Pressure saturation of ligand exchange through a reversible adduct

Problem. Ammonia is dosed at constant pressure p onto a flat, chlorinated silicon nitride surface. Each Si–Cl site follows the model mechanism

Si–Cl + NH₃ ⇌ Si–Cl·NH₃ → Si–NH₂ + HCl.

Adsorption has rate k_a p, desorption k_d and ligand exchange k_r. HCl is removed, so exchange is irreversible. Sites are identical and independent, and all are bare chlorides at t = 0. Find the product coverage θ(t), the fraction of sites converted to Si–NH₂, and decide whether time or exposure pt controls saturation.

Solution

(a) Smallest model: one site, three states

Let E, A and θ be the probabilities of bare chloride, adduct and product, with E + A + θ = 1. For independent identical sites, θ is also the mean coverage.

dE/dt = −k_a p E + k_d A
dA/dt = k_a p E − (k_d + k_r) A
dθ/dt = k_r A

Put u = 1 − θ = E + A and s = k_a p + k_d + k_r. Eliminating E and A gives

u″ + s u′ + k_a p k_r u = 0, u(0) = 1, u′(0) = 0.

The decay rates are λ± = [s ± √(s² − 4 k_a p k_r)]/2. They are real and distinct, since the radicand equals (k_a p − k_r)² + k_d² + 2k_d(k_a p + k_r) > 0. Hence

θ(t) = 1 − [λ₊ exp(−λ₋t) − λ₋ exp(−λ₊t)]/(λ₊ − λ₋).

(b) Rapid equilibration

Let k_d → ∞ at fixed K = k_a/k_d. Then λ₊/k_d → 1 + Kp, and λ₊λ₋ = K k_d p k_r gives λ₋ → k_r Kp/(1 + Kp). The term in λ₊ vanishes, leaving the rapid-equilibration law

θ(t) = 1 − exp[−k_r K p t/(1 + Kp)].

(c) Time or exposure?

With X = pt, the exponent has magnitude k_r K X/(1 + Kp).

Kp ≪ 1: it tends to k_r K X, so exposure controls.
Kp ≫ 1: it tends to k_r t, so time controls. At fixed X, raising p shortens the pulse and lowers θ.

(d) Numbers

Assumed parameters: K = 0.02 Pa⁻¹, k_r = 2 s⁻¹, k_d = 1000 s⁻¹. Coverages are taken at the end of the pulse; adducts do not count as product.

Pulse 1: 500 Pa, 1 s, Kp = 10
   rapid-equilibration law θ = 0.8377; three-state model θ = 0.8376
Pulse 2: 5000 Pa, 1 s, Kp = 100
   rapid-equilibration law θ = 0.8620; three-state model θ = 0.8620
Pulse 3: 5000 Pa, 0.100 s, Kp = 100
   rapid-equilibration law θ = 0.1796; three-state model θ = 0.1796

The largest relative difference between the two results is 9.0 × 10⁻⁵. Pulses 1 and 2 have equal times but different exposures, and θ changes by 0.024. Pulses 1 and 3 have equal exposures but different times, and θ changes by −0.66. The change at equal exposure is the larger in magnitude.

Pressure p is varied in the plot of the rapid-equilibration law, once at a fixed time of 1 s and once at a fixed exposure of 500 Pa s, with K = 0.02 Pa⁻¹ and k_r = 2 s⁻¹. At fixed time θ rises to a plateau, whereas at fixed exposure it stays close to 1 at low pressure and then falls towards zero. The curves cross at 500 Pa, the conditions of pulse 1.

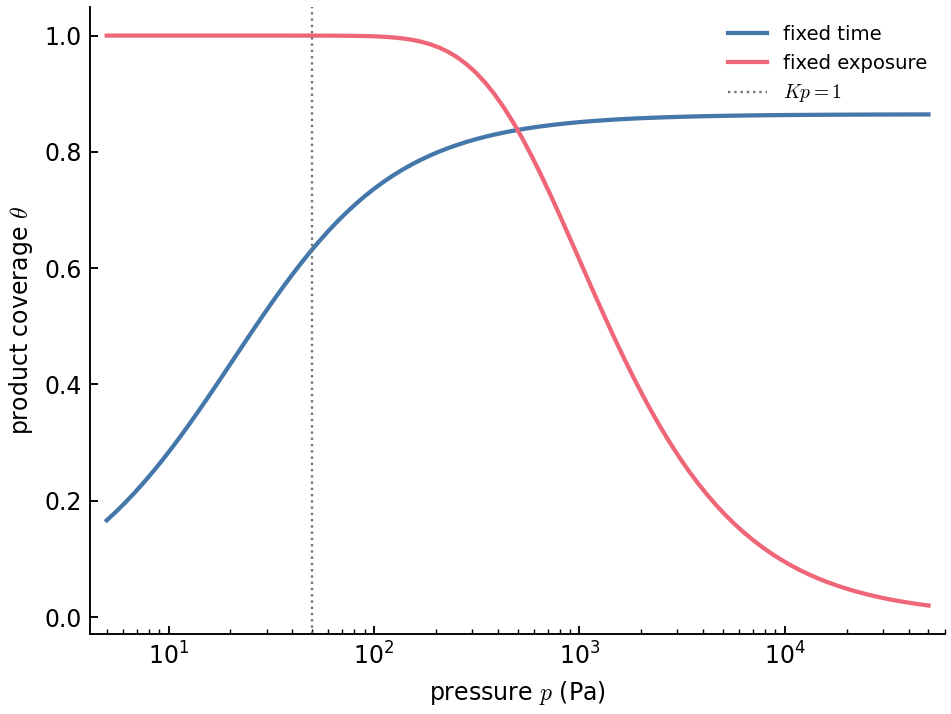

(e) Time to a target coverage

Inverting the rapid-equilibration law gives

t = [(1 + Kp)/(k_r Kp)] ln[1/(1 − θ)],
pt = [(1/K + p)/k_r] ln[1/(1 − θ)].

For θ = 0.95:
at 500 Pa, t = 1.65 s and pt = 824 Pa s;
at 5000 Pa, t = 1.51 s and pt = 7560 Pa s.

As p → ∞, the time falls to the limit ln[1/(1 − θ)]/k_r = 1.50 s, while the required exposure grows without bound.

Answer: θ = 1 − exp[−k_r K p t/(1 + Kp)] for rapid adduct equilibration; for Kp ≫ 1, saturation is set by the time 1/k_r.